**Problem.** A word line is modelled as a uniform metal line of total resistance $R$ and total capacitance $C$ to ground. An ideal voltage source drives it through a resistance $R_d$, and the far end carries a load capacitance $C_L$. All elements are positive, linear and constant, and inductance and leakage are set to zero. Let $h(t)$ be the load voltage's response to a unit impulse of source voltage, from an uncharged state. Find $T=\int_0^\infty t\,h\,dt$ in a two-node model and compare it with the uniform line.

The assumed values are $R_d$ = 1000 Ω, $R$ = 4000 Ω, $C$ = 200 fF and $C_L$ = 20 fF.

**Solution**

**1. Two-node model.** Put $R$ between two nodes and half of $C$ at each. The capacitances are then $C_1=C/2$ at the driver end and $C_2=C/2+C_L$ at the load. With the transform $H(s)=\int_0^\infty h\,e^{-st}dt$, current balance gives

$$V_1=(1+sRC_2)V_2,\qquad V_s=V_1+sR_d(C_1V_1+C_2V_2).$$

Eliminating $V_1$,

$$H=\frac{V_2}{V_s}=\frac{1}{1+Ts+Bs^2},\qquad B=R_dR\,C_1C_2,$$

$$\boxed{T=R_d(C+C_L)+R\left(\tfrac{C}{2}+C_L\right)}$$

Since $H(0)=1$, the impulse response has unit area, and its first moment is $-H'(0)=T$.

**2. Closed form in time.** The denominator factors as $(1+s\tau_+)(1+s\tau_-)$ with

$$\tau_\pm=\tfrac12\left(T\pm\sqrt{T^2-4B}\right).$$

Both times are real, positive and distinct, because $T>R_dC_1+RC_2$ and $(R_dC_1+RC_2)^2\ge 4B$. Hence

$$h(t)=\frac{e^{-t/\tau_+}-e^{-t/\tau_-}}{\tau_+-\tau_-},\qquad \int_0^\infty t\,h\,dt=\frac{\tau_+^2-\tau_-^2}{\tau_+-\tau_-}=\tau_++\tau_-=T.$$

**3. Numbers.** The driver term is 220 ps and the line term is 480 ps, so $T$ = 700 ps. The two time constants are $\tau_+$ = 623 ps and $\tau_-$ = 77.1 ps, whose sum is $T$.

**4. Uniform line.** Let $x$ run from 0 at the driver to 1 at the load, and let $\theta^2=sRC$. The line equation is $V''=\theta^2V$, with current $-V'/R$. The load condition $-V'(1)/R=sC_LV(1)$ gives

$$\frac{V(x)}{V(1)}=\cosh\theta(1-x)+\frac{\theta C_L}{C}\sinh\theta(1-x).$$

Adding the driver's voltage drop, $V_s=V(0)-(R_d/R)V'(0)$, gives

$$\frac1{H_{\rm line}}=(1+sR_dC_L)\cosh\theta+\theta\left(\frac{C_L}{C}+\frac{R_d}{R}\right)\sinh\theta=1+Ts+B_{\rm line}s^2+\dots$$

The coefficient of $s$ is

$$R_dC_L+\frac{RC}{2}+RC_L+R_dC=T,$$

the same as in the two-node model for all positive element values.

**5. Where the two differ.** The next coefficient of the line is

$$B_{\rm line}=\frac{RC}{24}\left(RC+4RC_L+4R_dC+12R_dC_L\right).$$

Expanding $H$ to second order gives $\int_0^\infty t^2h\,dt=2(T^2-B)$, so the variance about $T$ is $\sigma^2=T^2-2B$. The line follows the same formula with $B_{\rm line}$.

| Network | Coefficient of $s^2$ (ns²) | $\sigma$ (ps) |
|---|---|---|
| Two nodes | 0.0480 | 628 |
| Uniform line | 0.0720 | 588 |

The two-node model therefore reproduces the line's first moment exactly, while for these values its response has the larger spread in time.

The relative spread $\sigma/T$ of both networks is plotted against the driver resistance $R_d$, with $R$ = 4000 Ω, $C$ = 200 fF and $C_L$ = 20 fF held fixed. The two curves cross at $R_d$ = 2800 Ω: below this value the two-node model has the larger spread, above it the uniform line does.

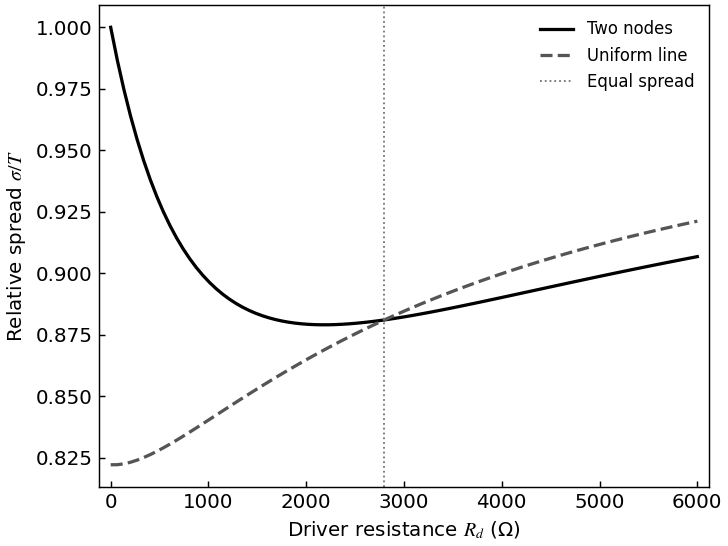

